# Trading sheet charge for barrier thickness

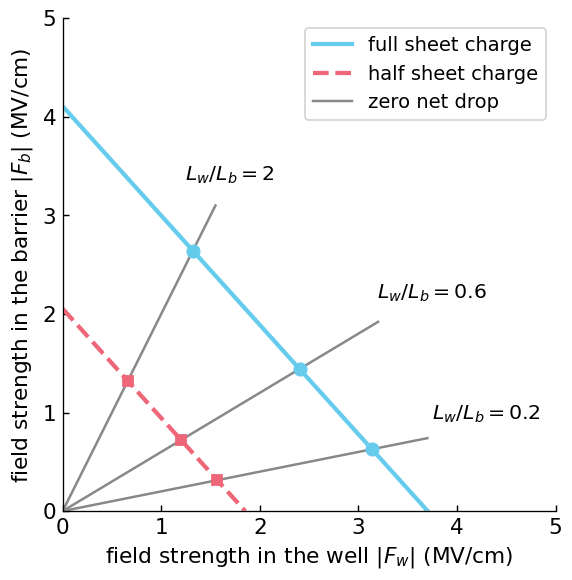

The figure comes from an electrostatic model of a periodic polar nitride stack, grown coherently along [0001] and free of mobile charge. $L_w$ and $L_b$ are the well and barrier widths. The fields in the two layers point in opposite directions. Each sloping blue or red line holds the bound interface charge fixed, and each grey ray holds the thickness ratio $r=L_w/L_b$ fixed.

## Exercise

A stack with 45 Å wells and 225 Å barriers carries half the sheet charge. A second stack carries the full charge. Its wells are also 45 Å wide and must have the same field as those of the first.

1. Find the barrier width of the second stack.
2. By what factor does the barrier field differ between the two stacks, and how do the potential drops across the barriers compare?
3. Find a rule that gives the new ratio $r'$ for any starting ratio $r$, using only $r$ and the intercepts of the solid line. Apply it to a half-charge stack with 45 Å wells and 75 Å barriers.

## Solution

**1.** The first stack has $r=45/225=0.2$, so it sits at the lowest red square, where $|F_w|\approx1.6$ MV/cm. Equal well field means moving vertically from there to the solid blue line, which is met at $|F_b|\approx2.4$ MV/cm. The ray from the origin to that point has slope

$$r'\approx\frac{2.4}{1.6}=1.5,\qquad L_b\approx\frac{45\ \text{Å}}{1.5}=30\ \text{Å}.$$

**2.** At equal $|F_w|$, the barrier field is proportional to the thickness ratio, so it rises by $1.5/0.2\approx7.5$. The drop across the barrier stays the same. In each stack it cancels the drop across the well, which is about $1.6\ \text{MV/cm}\times45\ \text{Å}\approx0.7$ V. The second stack fits this drop into a much thinner layer.

**3.** Let the solid line have vertical intercept $Y$ and horizontal intercept $X$, and set $k=Y/X$. Its equation is $|F_b|=Y-k|F_w|$. Inserting $|F_b|=r|F_w|$, and halving $Y$ for the half charge, gives

$$|F_w|_{\text{half}}=\frac{Y/2}{k+r},\qquad |F_w|_{\text{full}}=\frac{Y}{k+r'}.$$

Equating the two fields yields

$$r'=k+2r.$$

The intercepts give $k\approx4.1/3.7\approx1.1$. By Gauss's law this is the ratio of the dielectric constants, $\varepsilon_w/\varepsilon_b$, which is why the two charge lines are parallel.

For the new case, $r=45/75=0.6$, so $r'\approx2.3$ and $L_b\approx20$ Å. The figure confirms it: the point on the solid line directly above the middle red square lies slightly to the left of the steepest ray's blue dot.

The constant $k$ sets the price of the trade. Even when the half-charge stack has very thick barriers ($r\to0$), the full-charge stack needs barriers slightly thinner than its wells.

A run of the calculation behind this needed 0.23 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
